Dear colleague,

If your coupon absorbs water through all six faces and you fit its early uptake with the formula for an infinite plate, the water that enters through the four narrow faces is counted as a larger diffusivity. The problems below find the size of this effect and show you how to remove it.

These are the premises. The coupon is a homogeneous rectangular block of fixed thickness $h$, width $W$ and length $L$, with $h\le W\le L$. It is dry at $t=0$ and is held at constant temperature. The water concentration $c$, a mass per volume, obeys Fick's law with a constant, isotropic diffusivity $D$:

$$\frac{\partial c}{\partial t}=D\,\nabla^2c. \tag{1}$$

For $t>0$ every exposed face is held at the saturation concentration $c_s$. The absorbed mass $M(t)$ then tends to $M_{\rm sat}=c_shLW$, which I take as known from a weighing at saturation. I write $m=M/M_{\rm sat}$ for the fractional uptake.

## Problem 1. One face

*Find the mass absorbed per unit area by a half-space $\xi>0$ exposed at $\xi=0$.*

**Solution.** Put $\ell=2\sqrt{Dt}$ and try $c=c_s\,g(\eta)$ with $\eta=\xi/\ell$. Equation (1) becomes $g''+2\eta g'=0$, with $g(0)=1$ at the face and $g(\infty)=0$ in the dry interior. Hence $g'$ is proportional to $e^{-\eta^2}$, and

$$c=c_s\operatorname{erfc}(\xi/\ell).$$

To integrate this profile, define

$$\operatorname{ierfc}z=\int_z^\infty\operatorname{erfc}\eta\,d\eta=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z .$$

This function is positive and decreasing, and $\operatorname{ierfc}0=1/\sqrt\pi$. The mass per unit area is therefore $c_s\ell/\sqrt\pi$, which I write as

$$\int_0^\infty c\,d\xi=c_s\,d,\qquad d=2\sqrt{\frac{Dt}{\pi}}. \tag{2}$$

The half-space holds as much water as a saturated layer of depth $d$.

## Problem 2. Two opposite faces

*Find the fractional uptake $f$ of an infinite slab $0<\xi<a$. Bound its difference from the value $y=2d/a$ that two independent faces would give.*

**Solution.** Superpose half-space profiles with alternating signs:

$$\frac{c}{c_s}=\sum_{n=0}^\infty(-1)^n\left[\operatorname{erfc}\frac{na+\xi}{\ell}+\operatorname{erfc}\frac{(n+1)a-\xi}{\ell}\right].$$

Each term solves (1) and vanishes inside the slab as $t\to0$. At either face the sum telescopes to $\operatorname{erfc}0=1$, so the boundary conditions are met.

Now average over the thickness, with $z=a/\ell$. The two terms in each bracket contribute equally, and

$$f=\frac2z\sum_{n=0}^\infty(-1)^n\left[\operatorname{ierfc}(nz)-\operatorname{ierfc}\big((n+1)z\big)\right].$$

Every $\operatorname{ierfc}(nz)$ with $n\ge1$ appears twice with the same sign. Collecting these terms and using $z=2/(\sqrt\pi\,y)$ gives

$$f(y)=y+2\sqrt\pi\,y\sum_{n=1}^\infty(-1)^n\operatorname{ierfc}\frac{2n}{\sqrt\pi\,y},\qquad y=\frac4a\sqrt{\frac{Dt}{\pi}}. \tag{3}$$

The series alternates, its terms decrease in magnitude, and its first term is negative. Therefore

$$0<y-f(y)<\delta(y),\qquad \delta(y)=2\sqrt\pi\,y\operatorname{ierfc}\frac{2}{\sqrt\pi\,y}. \tag{4}$$

The bound $\delta$ increases with $y$. Since $\operatorname{ierfc}z<e^{-z^2}/\sqrt\pi$ for $z>0$, it is smaller than $2y\,e^{-4/(\pi y^2)}$ and vanishes faster than any power of $y$ as $y\to0$. The short-time law of an infinite plate is thus $f=y$.

## Problem 3. Six faces

*Express the uptake of the block through the slab function $f$.*

**Solution.** Work with the unfilled fraction $v=1-c/c_s$. It obeys (1), equals 1 at the start and vanishes on every face. Let $v_h$, $v_L$ and $v_W$ be the unfilled fractions of three infinite slabs of thicknesses $h$, $L$ and $W$, and form

$$v=v_h(\xi_1,t)\,v_L(\xi_2,t)\,v_W(\xi_3,t),$$

where $\xi_1,\xi_2,\xi_3$ run along the three edges of the block.

By the product rule, $\partial v/\partial t$ is a sum of three terms. In each, the time derivative of one factor can be replaced by $D$ times its second derivative in its own coordinate, so the sum is $D\nabla^2v$. The product starts at 1, and on each face one factor vanishes. By the uniqueness theorem for bounded solutions of the diffusion equation, it is the solution we want.

The volume average of this product is the product of three one-dimensional averages. Introduce

$$x=\frac4h\sqrt{\frac{Dt}{\pi}},\qquad p=\frac hL,\qquad q=\frac hW,$$

so that $0<p\le q\le1$. The variable $y$ takes the values $x$, $px$ and $qx$ for the three slabs, and for all $t>0$

$$m=1-\big[1-f(x)\big]\big[1-f(px)\big]\big[1-f(qx)\big]. \tag{5}$$

## Problem 4. The edge correction

*Expand the uptake at short times. What diffusivity do you obtain if you interpret its initial slope against $\sqrt t$ with the law of an infinite plate?*

**Solution.** Replacing each $f(y)$ in (5) by $y$ gives the cubic

$$P(x)=1-(1-x)(1-px)(1-qx)=Ax-Bx^2+Cx^3, \tag{6}$$

with

$$A=1+p+q,\qquad B=p+q+pq,\qquad C=pq.$$

For $x\le1$, all the factors in the products of (5) and (6) lie between 0 and 1. Replace them one at a time: by (4), each replacement raises the uptake by no more than the corresponding $\delta$. Hence

$$0<P(x)-m\le\Delta(x),\qquad \Delta(x)=\delta(x)+\delta(px)+\delta(qx). \tag{7}$$

Because $\Delta$ vanishes faster than any power of $x$, the cubic contains every power of $\sqrt t$ in the short-time expansion.

You can read its terms geometrically. Since $x=2d/h$,

$$P=1-\frac{(h-2d)(L-2d)(W-2d)}{hLW},$$

which is the volume fraction of a skin of depth $d$ on the block. The term $Ax$ is $d$ times the total surface area, divided by the volume. The term $-Bx^2$ removes the double counting where two face layers overlap along an edge, and $Cx^3$ restores the corners.

At leading order in $\sqrt t$, then,

$$\boxed{\frac{M}{M_{\rm sat}}\simeq\frac4h\sqrt{\frac{Dt}{\pi}}\left(1+\frac hL+\frac hW\right)}. \tag{8}$$

A one-dimensional fit represents the data by a line $m=\sigma\sqrt t$ and equates it to $(4/h)\sqrt{D_{\rm app}t/\pi}$. This defines the apparent diffusivity

$$D_{\rm app}=\frac{\pi h^2\sigma^2}{16}. \tag{9}$$

If $\sigma$ is the slope in the limit $t\to0$, equation (8) gives

$$\boxed{D_{\rm app}^{(0)}=D\left(1+\frac hL+\frac hW\right)^2}. \tag{10}$$

The factor $A$ is the ratio of the total area to the area of the two large faces. It enters squared because the slope is proportional to $\sqrt D$.

## Problem 5. A fit over a finite window

*You fit a line through the origin to the data from $t=0$ to $t=t_w$, by least squares with uniform weight in $\sqrt t$. Find $D_{\rm app}$, and find a way to recover $D$. Let $X$ be the value of $x$ at $t_w$, and take $0<X\le1/2$.*

**Solution.** Since $x$ is proportional to $\sqrt t$, the fit is a line $m=kx$ that minimises $\int_0^X(m-kx)^2dx$. Setting the derivative with respect to $k$ to zero and using (9) gives

$$k=\frac{3}{X^3}\int_0^X m\,x\,dx,\qquad D_{\rm app}=k^2D. \tag{11}$$

With the cubic $P$ in place of $m$, the integral gives

$$k_P=A-\frac34BX+\frac35CX^2. \tag{12}$$

The error of this replacement follows from (7). As $\Delta$ is increasing, $\Delta(x)\le\Delta(X)$ throughout the window, and

$$0<k_P-k\le\frac{3\Delta(X)}{2X}. \tag{13}$$

As $X\to0$, both slopes tend to $A$ and you regain (10). Because $B>C$, the derivative $dk_P/dX=-\frac34B+\frac65CX$ is negative in our range, so $k_P$ falls below $A$ as the window grows. To compare it with 1, rearrange (12):

$$k_P-1=\left(1-\frac34X\right)(p+q)-\left(\frac34X-\frac35X^2\right)pq.$$

Since $pq\le(p+q)/2$, the right side exceeds $(1-9X/8)(p+q)$, which is positive. Thus

$$1<k_P<A.$$

Within the error (13), a fit over a finite window overestimates $D$ if you leave it uncorrected, and underestimates $D$ if you divide it by $A^2$.

To recover $D$, take the height of your fitted line at the end of the window, $Y=\sigma\sqrt{t_w}=kX$. You can read this number from the data without knowing $D$. With $k_P$ for $k$,

$$Y=AX-\frac34BX^2+\frac35CX^3,\qquad D=\frac{\pi h^2X^2}{16\,t_w}. \tag{14}$$

Solve the first equation for $X$ and insert the root in the second. For $X\le1/2$ the derivative of the right side of the first equation is at least $A-\frac34B=1+\frac14(p+q)-\frac34pq$. This is positive, so there is at most one root in the range.

## Problem 6. Your underfill coupon

*An underfill coupon of thickness 0.5 mm absorbs water at 60 °C. Model it with an assumed length of 10 mm, an assumed width of 5 mm and an assumed diffusivity at that temperature of 2.0 × 10⁻¹² m²/s. (a) Find the apparent diffusivity from the initial slope. (b) Compare fitting windows up to $X=1/2$. (c) Treat the full solution (5) as your data and recover $D$ from the longest window.*

**Solution.** The temperature enters through $D$ and $c_s$, and $c_s$ cancels from $m$. All the numbers below belong to the model with these assumed parameters.

**(a)** The aspect ratios are $p$ = 0.050 and $q$ = 0.10. They give $A$ = 1.15, $B$ = 0.155 and $C$ = 0.0050. By (8), the narrow faces raise the initial slope by 15.0 percent. By (10), the apparent diffusivity is 2.65 × 10⁻¹² m²/s, which is $A^2$ = 1.3225 times the true value of the model.

**(b)** A window ends at $t_w=\pi h^2X^2/(16D)$. The table gives the uptake at that time from the leading term (8), from the cubic (6) and from the full solution (5), evaluated with four terms of the sum in (3). The last two columns use (12). They give the ratio of the fitted diffusivity to $D$ before and after division by $A^2$.

| $X$ | $t_w$ (s) | $AX$ | $P(X)$ | $m$ | $k_P^2$ | $k_P^2/A^2$ |
|---|---|---|---|---|---|---|
| 1/10 | 245 | 0.1150 | 0.1135 | 0.1135 | 1.296 | 0.980 |
| 1/4 | 1534 | 0.2875 | 0.2779 | 0.2779 | 1.257 | 0.950 |
| 1/2 | 6136 | 0.5750 | 0.5369 | 0.5364 | 1.194 | 0.903 |

Over all three windows, (7) bounds the error of the cubic by $\Delta(1/2)$ = 4.8 × 10⁻⁴.

To find how short the window must be for division by $A^2$ to return $D$ within 1 percent, set $k_P^2/A^2=1-1/100$ in (12). The root is $X$ = 0.0497, so your window would have to end by 61 s.

The two estimates of $D$ lie on opposite sides of the true value and fall almost linearly as the window grows, as you see in the plot of $k_P^2$ and $k_P^2/A^2$ against $X$ for $p$ = 0.050 and $q$ = 0.10. The uncorrected ratio starts at $A^2$ = 1.3225 and is still 1.194 at $X=1/2$. The divided ratio starts at 1, is 1 percent low at the marked window $X$ = 0.0497 and ends at 0.903.

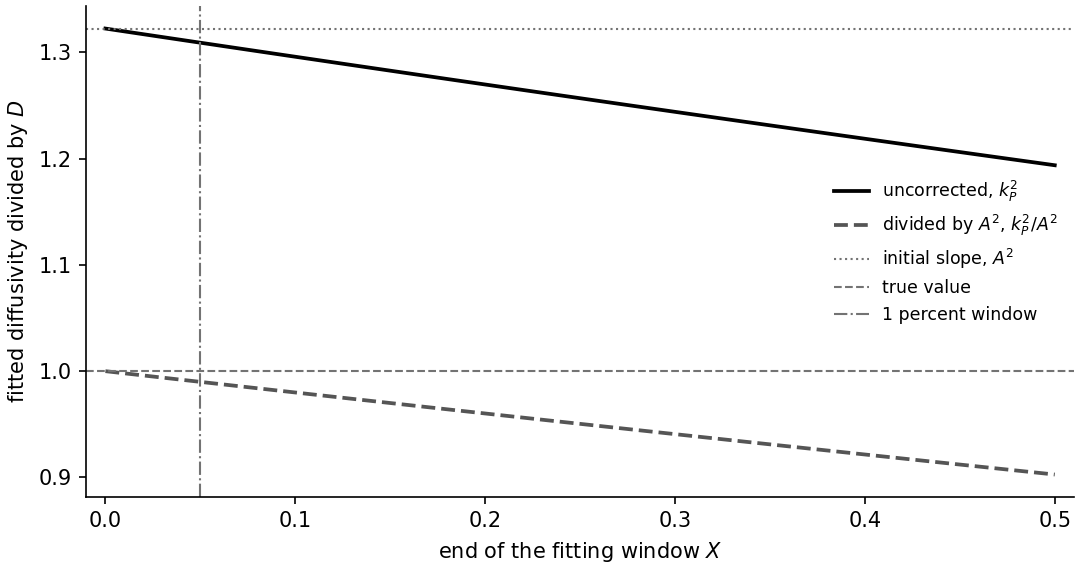

**(c)** For the window ending at 6136 s, numerical integration of (11) with the full solution gives $k$ = 1.0925. The cubic gives $k_P$ = 1.0926, and the difference lies within the bound (13), which is 0.0014. Your fitted line would end at the height $Y$ = 0.5462.

Equation (9) turns this line into $D_{\rm app}$ = 2.39 × 10⁻¹² m²/s, which is too high by 19.3 percent. Dividing by the initial-slope factor $A^2$ gives 1.80 × 10⁻¹² m²/s, which is too low by 9.8 percent. Solving (14) instead gives $X$ = 0.4999 and $D$ = 1.999 × 10⁻¹² m²/s, within 0.03 percent of the assumed value.

For this coupon, therefore, divide the one-dimensional diffusivity by $(1+h/L+h/W)^2$ = 1.3225 if you take it from the initial slope, and by $k_P^2$ = 1.194 if you take it from the fit up to $X=1/2$, where the uptake has reached 53.6 percent of saturation.